# Negative differential conductance of an interacting resonant level: count both leads

## Model and conventions

A spin-polarised GaAs dot with a single level $d$ sits between leads $j=1,2$. It is treated as a model system at zero temperature:

$$H=\sum_{jk}\varepsilon_k c_{jk}^\dagger c_{jk}+t\sum_{jk}\left(d^\dagger c_{jk}+c_{jk}^\dagger d\right)+U\left(n_d-\tfrac12\right)\sum_{jkk'}{:}c_{jk}^\dagger c_{jk'}{:}$$

Here $n_d=d^\dagger d$, the colons subtract the filled-sea value, and $U>0$ is the capacitive repulsion. Lead levels are equally spaced by $\Delta$, the density of levels per lead is $\nu=1/\Delta$, and $\Delta\to0$ at fixed $\nu U$ and $\nu t^2$. The elementary charge is $e>0$. Bias $V>0$ places the Fermi energies of leads 1 and 2 at $+eV/2$ and $-eV/2$.

**Level shift.** For a fixed dot charge, each lead feels a contact potential $W=\pm U/2$ (plus for a filled dot). With a symmetric band, its levels $E$ obey

$$\frac1W=\sum_k\frac{1}{E-k\Delta}=\frac{\pi}{\Delta}\cot\frac{\pi E}{\Delta}.$$

Every level therefore moves by $g\Delta$ with $g=\arctan(\pi\nu W)/\pi$. Between an empty and a filled dot, $g$ changes from $-x/2$ to $+x/2$, where

$$x=\frac{2}{\pi}\arctan\frac{\pi\nu U}{2},\qquad 0<x<1.$$

**Oscillators.** By bosonisation, the density waves of a lead are oscillators $b_n$ of energy $n\Delta$, $n=1,2,\dots$, with

$$H_{\rm lead}=\Delta\sum_n\left[n\,b_n^\dagger b_n+g\sqrt n\,(b_n+b_n^\dagger)\right].$$

Their rest amplitudes are $-g/\sqrt n$. Removing an electron at the contact changes each amplitude by $-1/\sqrt n$.

**Cost of an offset.** Suppose a hop leaves a lead's oscillators offset by $\lambda/\sqrt n$ from rest. The coherent-state overlap, with a soft cutoff $e^{-n\alpha}$, contributes the factor

$$C_\lambda(\tau)=\exp\left[-\lambda^2\sum_n\frac{e^{-n\alpha}}{n}\left(1-e^{-in\Delta\tau/\hbar}\right)\right]\to\left(1+\frac{iD\tau}{\hbar}\right)^{-\lambda^2}$$

as $\Delta\to0$ at fixed bandwidth $D=\Delta/\alpha$. The product over the leads decays as $\tau^{-2d}$, which defines the dimension $d$ of the hopping (a number, distinct from the operator $d$).

## A wrong attempt

**This attempt is wrong. Its error is identified below.**

1. An electron hops from lead 1 onto the empty dot. The amplitudes in lead 1 go from $x/(2\sqrt n)$ to $(x/2-1)/\sqrt n$. The new rest point is $-x/(2\sqrt n)$, so $\lambda_1=-(1-x)$.
2. Lead 2 exchanges no electron in this hop, so it stays in its ground state and contributes a factor 1.
3. Hence $2d_{\rm wrong}=(1-x)^2$, or $d_{\rm wrong}=\tfrac12-x+\tfrac12x^2$.
4. A golden-rule rate scales as $V^{2d-1}$, so the attempt concludes $I\propto V^{-2x+x^2}$. At $x=\tfrac12$ this reads $I\propto V^{-3/4}$.

## The symptom

Apply the same recipe to a device in which only lead 2 feels the dot charge. Lead 1 then has $\lambda_1=-1$, and the recipe returns $d=\tfrac12$ for every $U$, as if lead 2 were absent.

Lead 2 nevertheless has two different ground states, one for each dot charge. Their oscillators are offset by $x/\sqrt n$, so the probability of finding one state in the other is

$$P=\exp\left[-x^2\sum_n\frac{e^{-n\alpha}}{n}\right]=\left(1-e^{-\alpha}\right)^{x^2}.$$

This tends to 0 as $\alpha=\Delta/D\to0$, whereas the recipe requires $P=1$.

## The faulty line

Line 2 is at fault. Exchanging no electron does not leave a lead in its ground state, because the dot charge changes the potential at both contacts. The line omits the orthogonality contribution of lead 2.

## The mended derivation

**Dimension.** Line 1 stands: $\lambda_1=-(1-x)$. In lead 2 the amplitudes remain at $x/(2\sqrt n)$ while the rest point moves to $-x/(2\sqrt n)$, so $\lambda_2=x$. Multiplying the two factors gives

$$2d=(1-x)^2+x^2,\qquad d=\tfrac12-x+x^2.$$

**Energy per hop.** A full cycle takes one electron from lead 1 to lead 2 and releases $eV$. Exchanging particles with holes and lead 1 with lead 2 maps the entry hop onto the exit hop. Each therefore releases $E=eV/2$. The reverse hops would cost $eV/2$ and are blocked at zero temperature.

**Rate.** Let $\gamma=2\pi\nu t^2$. To lowest order in $t$, with zero-time strength $t^2\nu D$,

$$R(E)=\frac{t^2\nu D}{\hbar^2}\int_{-\infty}^{\infty}\frac{e^{iE\tau/\hbar}\,d\tau}{(1+iD\tau/\hbar)^{2d}}=\frac{\gamma}{\hbar\,\Gamma(2d)}\left(\frac ED\right)^{2d-1}e^{-E/D}.$$

For $E\ll D$ the last exponential is set to 1.

**Crossover scale.** Define $k_BT_K$ as the energy at which $\hbar R(E)=E$. Then

$$k_BT_K=D\left[\frac{\gamma}{\Gamma(2d)D}\right]^{1/(2-2d)}\propto t^{1/(1-d)}$$

at fixed $\nu$, $U$ and $D$.

**Current.** Entry and exit alternate at equal rates $R$, so $I=eR/2$. For $k_BT_K\ll eV\ll D$,

$$I=\frac{e\gamma}{2\hbar\,\Gamma(2d)}\left(\frac{eV}{2D}\right)^{2d-1},\qquad \frac{dI}{dV}=-2x(1-x)\frac IV<0.$$

The differential conductance is negative for every $U>0$ within these premises. The dimension is unchanged by $x\to1-x$. At the self-dual point $x=\tfrac12$ it has its minimum $d=\tfrac14$, and $I\propto V^{-1/2}$.

**Noise.** Attach a factor $e^{i\chi}$ to each exit into lead 2. The two-state rate matrix then has the leading eigenvalue $R(e^{i\chi/2}-1)$. At long times this is the counting statistics of a Poisson process with charge $e/2$ and rate $R$.

## Size of the error

The omitted contribution makes $d$ too small by $x^2/2$ and the current exponent too negative by $x^2$. For $\nu U=0.1$ the shift parameter is $x=0.0992$.

To obtain absolute values, take an assumed bandwidth $D=1$ meV, an assumed $\gamma=0.001$ meV and a bias of 0.1 mV. The energy per hop then exceeds ten times $k_BT_K$ and stays below a tenth of $D$.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Dimension $d$ | 0.406 | 0.411 |
| Current exponent $2d-1$ | −0.189 | −0.179 |
| Exponent of $t$ in $T_K$ | 1.68 | 1.70 |
| $T_K$ in mK | 30.8 | 29.6 |
| Current in pA | 186 | 182 |

The attempt overstates the magnitude of the current exponent by 5.5 percent and the current at this bias by 2.1 percent. An engineer who extracts $x$ from a measured slope with the wrong formula would therefore infer too small a coupling $\nu U$ in this model, since both formulas steepen with $x$ for $0<x<\tfrac12$.

How does the omitted lead change the current exponent as the coupling grows? The exponent $2d-1$ is plotted against the shift parameter $x$ for the wrong attempt and for the mended result. The curves start together at $x=0$, but the mended exponent turns back at the self-dual point $x=\tfrac12$ and returns to zero, while the wrong one keeps falling towards $-1$.

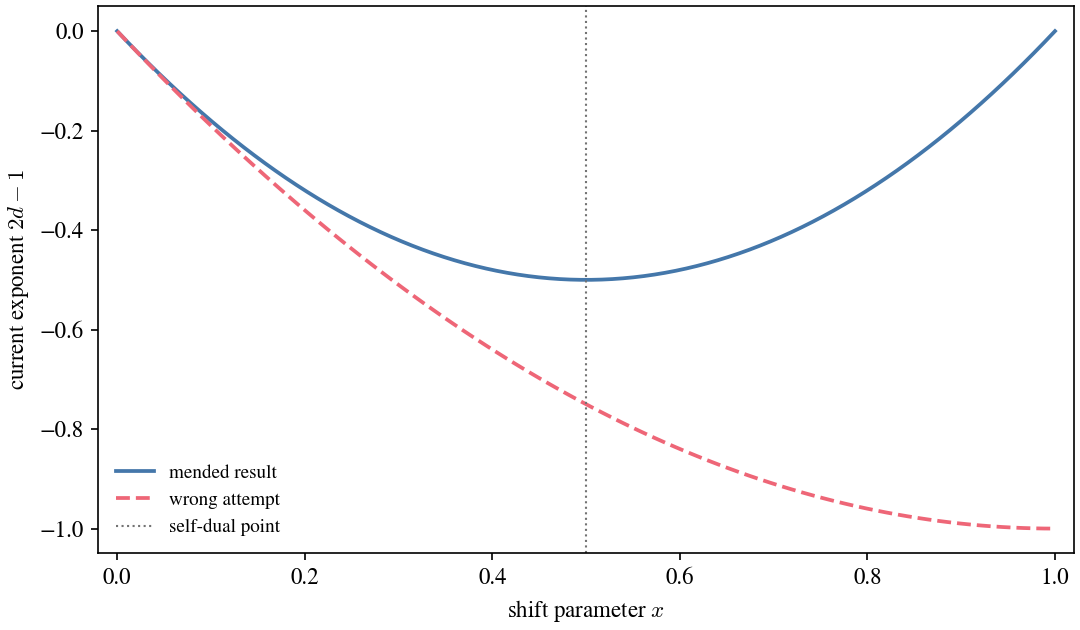

